Outer fringe capacitance of a gate sidewall: response to changes of geometry and dielectric

QUESTION

A thick-oxide input-output transistor has a gate oxide of physical thickness t_ox = 3 nm. The gate has a flat sidewall of assumed height t_g = 45 nm, whose lower edge lies at the height t_ox above a source plane at right angles to it. The corner between them is filled by a spacer of permittivity ε = κε₀, where ε₀ is the vacuum permittivity and κ = 7 is assumed. All numerical results are those of this model.

Take the field lines to be circular arcs and derive the outer fringe capacitance C_of of one gate edge per unit gate width. Then predict the sign and size of its response to each change below, first by reasoning and then by calculation. Each change starts from the reference state just described.

(a) The oxide is thickened by δ = 0.3 nm.
(b) The oxide thickness is halved.
(c) The gate height is halved.
(d) The whole cross-section is scaled down by a factor of 2.
(e) The spacer is replaced by one with an assumed κ′ = 4.
(f) The same replacement is confined to the region within r_m = 12 nm of the point where the extended sidewall meets the source plane.
(g) The sidewall leans over the source, so that the angle between them is 80°, while its lower and upper edges keep their heights.

SOLUTION

Premises and conventions

The structure is uniform along the gate width. Let O be the point of the cross-section where the extended sidewall meets the source plane. Use polar coordinates r and θ about O, with the source at θ = 0 and the sidewall at θ = θ₀, between the radii r₁ and r₂.

Gate and source are ideal conductors at the potentials V > 0 and 0. The spacer is linear, isotropic and free of charge. It fills the sector r₁ < r < r₂, 0 < θ < θ₀, and the source covers the whole foot of this sector. The circular-arc model is the premise that no electric flux crosses the two arcs r = r₁ and r = r₂. C_of is the sidewall charge per unit width divided by V; the top and bottom faces of the gate are not counted. The results hold under these premises.

The reference capacitance

The potential φ = Vθ/θ₀ satisfies Laplace's equation, takes the prescribed values on both conductors and has ∂φ/∂r = 0 on the bounding arcs. By the uniqueness theorem it is the solution in the sector. Its field runs along circular arcs from gate to source, with magnitude

E = V/(θ₀r).

By Gauss's law a sidewall strip of height dr carries the charge εE dr per unit width. The sector is therefore a set of thin rings in parallel, each contributing ε dr/(θ₀r), and integration gives

C_of = (ε/θ₀) ln(r₂/r₁).   (1)

For the upright sidewall, θ₀ = π/2, r₁ = t_ox and r₂ = t_ox + t_g, so that

C_of = (2ε/π) ln(1 + u), with u = t_g/t_ox.   (2)

In the reference state r₂ = 48 nm and u = 15. The logarithm is Λ = ln(1 + u) = 2.773, the prefactor is 2ε/π = 39.46 pF/m, and the capacitance is

C₀ = 109.4 pF/m.

Equation (1) supplies the rule for the predictions: every doubling of the radius contributes the same capacitance, (ε/θ₀) ln 2. Here r₂/r₁ = 16 = 2⁴. The reference sector spans four doublings, each worth one quarter of C₀. In the estimates below, r₁ and r₂ denote the reference radii.

(a) Slightly thicker oxide

Reasoning. Lifting the gate by δ removes a strip of height δ at r₁ and adds an equal strip at r₂. The lost arcs are shorter than the gained ones, so C_of falls. To first order in δ,

ΔC_of ≈ −(2ε/π) δ (1/r₁ − 1/r₂).

Dividing by (2) gives ΔC_of/C₀ ≈ S δ/t_ox, with the sensitivity

S = ∂ ln C_of/∂ ln t_ox = −u/[(1 + u) ln(1 + u)].

The logarithm ln(1 + u) is the integral of 1/(1 + s) from s = 0 to u, so it exceeds u/(1 + u). Hence −1 < S < 0, and the response is weaker than inverse proportionality. Here S = −0.338, and an oxide thicker by 10 % should lower C_of by about 3.38 %.

Calculation. Equation (2) with 1 + u = 14.64 gives 105.9 pF/m, a fall of 3.21 %. The fall is smaller than the linear estimate because the second derivative of C_of with respect to t_ox, (2ε/π)(1/r₁² − 1/r₂²), is positive.

(b) Oxide halved

Reasoning. Halving the inner radius adds one doubling, a gain of one quarter. The top of the gate also drops by t_ox/2, which removes a strip at r₂ worth about t_ox/(2r₂Λ) of C₀. The rise should be somewhat less than a quarter: 1/4 − t_ox/(2r₂Λ) = 23.87 %.

Calculation. Now 1 + u = 31, and (2) gives 135.5 pF/m, a rise of 23.85 %. The parallel-plate capacitance under the gate is proportional to 1/t_ox and doubles. The ratio of fringe to plate capacitance is therefore multiplied by 0.619: it falls although C_of rises.

(c) Gate height halved

Reasoning. The removed upper half of the sidewall carries the longest arcs and the weakest field, so C_of falls by less than half. Halving r₂ would remove one doubling, a loss of one quarter. The new outer radius exceeds r₂/2 by t_ox/2, and this strip restores about t_ox/(r₂Λ) of C₀. The predicted fall is 1/4 − t_ox/(r₂Λ) = 22.75 %.

Calculation. With 1 + u = 8.5, equation (2) gives 84.4 pF/m, a fall of 22.81 %.

(d) Cross-section scaled down

Reasoning. Every arc becomes half as long, which doubles the field at fixed V. Every sidewall strip becomes half as high. The charge on each strip is unchanged, and so is C_of.

Calculation. The ratio u remains 15, and (2) returns 109.4 pF/m. This change is (b) and (c) applied together. Their separate percentages add to +1.04 % instead of zero, so these finite responses cannot be superposed.

The exact cancellation of (b) and (c), when applied together, is seen by plotting equation (2) against the oxide thickness on a logarithmic axis, at κ = 7 and for gate heights of 45 nm and 22.5 nm. Starting from C₀ on the upper curve at t_ox = 3 nm, halving the oxide climbs along that curve to 135.5 pF/m, whereas halving the gate height drops to 84.4 pF/m on the lower one. Because C_of depends on the lengths only through u, the lower curve is the upper one shifted to the left by a factor of 2, and it meets C₀ again at t_ox = 1.50 nm.

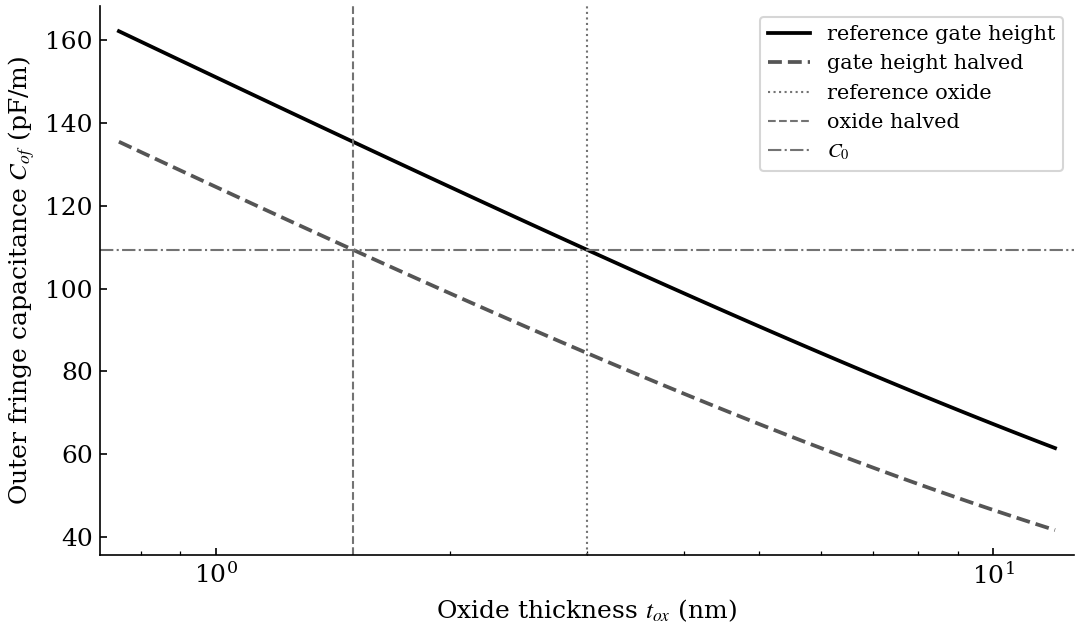

(e) Lower permittivity throughout

Reasoning. The potential does not contain ε. The field is unchanged at fixed V, and the charge is proportional to κ. The predicted fall is 1 − κ′/κ = 42.86 %.

Calculation. Equation (2) with ε = κ′ε₀ gives 62.5 pF/m, a fall of 42.86 %.

(f) Lower permittivity near the corner

Reasoning. The interface r = r_m lies along a field line. With the same potential φ, the tangential field is continuous across it and the normal displacement is zero on both sides, so φ remains the solution. Since r_m/r₁ = 4, the new dielectric occupies two of the four doublings. The fall should be half of that in (e), or 21.43 %.

Calculation. The inner and outer rings add in parallel:

C_of = (2ε₀/π)[κ′ ln(r_m/r₁) + κ ln(r₂/r_m)] = 86.0 pF/m,

a fall of 21.43 %. The replaced share of the sector's area is (r_m² − r₁²)/(r₂² − r₁²) = 5.88 %. This share yields half of the reduction obtained by replacing the whole spacer.

(g) Leaning sidewall

Reasoning. With the heights of the edges fixed, both radii, measured from the new position of O, are the reference radii divided by sin θ₀. Their ratio and the number of doublings stay the same. At a given radius the arc shortens in proportion to θ₀, so C_of grows by the factor (π/2)/θ₀ = 9/8, a rise of one eighth.

Calculation. Equation (1) with θ₀ = 1.396 rad, inner radius 3.05 nm and outer radius 48.7 nm gives 123.1 pF/m, a rise of 12.50 %.

Collected answers, relative to C₀ = 109.4 pF/m

Change | Predicted (%) | Calculated (%) | C_of (pF/m)
(a) Oxide thicker by δ | −3.38 | −3.21 | 105.9
(b) Oxide halved | +23.87 | +23.85 | 135.5
(c) Gate height halved | −22.75 | −22.81 | 84.4
(d) All lengths halved | 0 | 0 | 109.4
(e) κ′ throughout | −42.86 | −42.86 | 62.5
(f) κ′ within r_m | −21.43 | −21.43 | 86.0
(g) Leaning sidewall | +12.50 | +12.50 | 123.1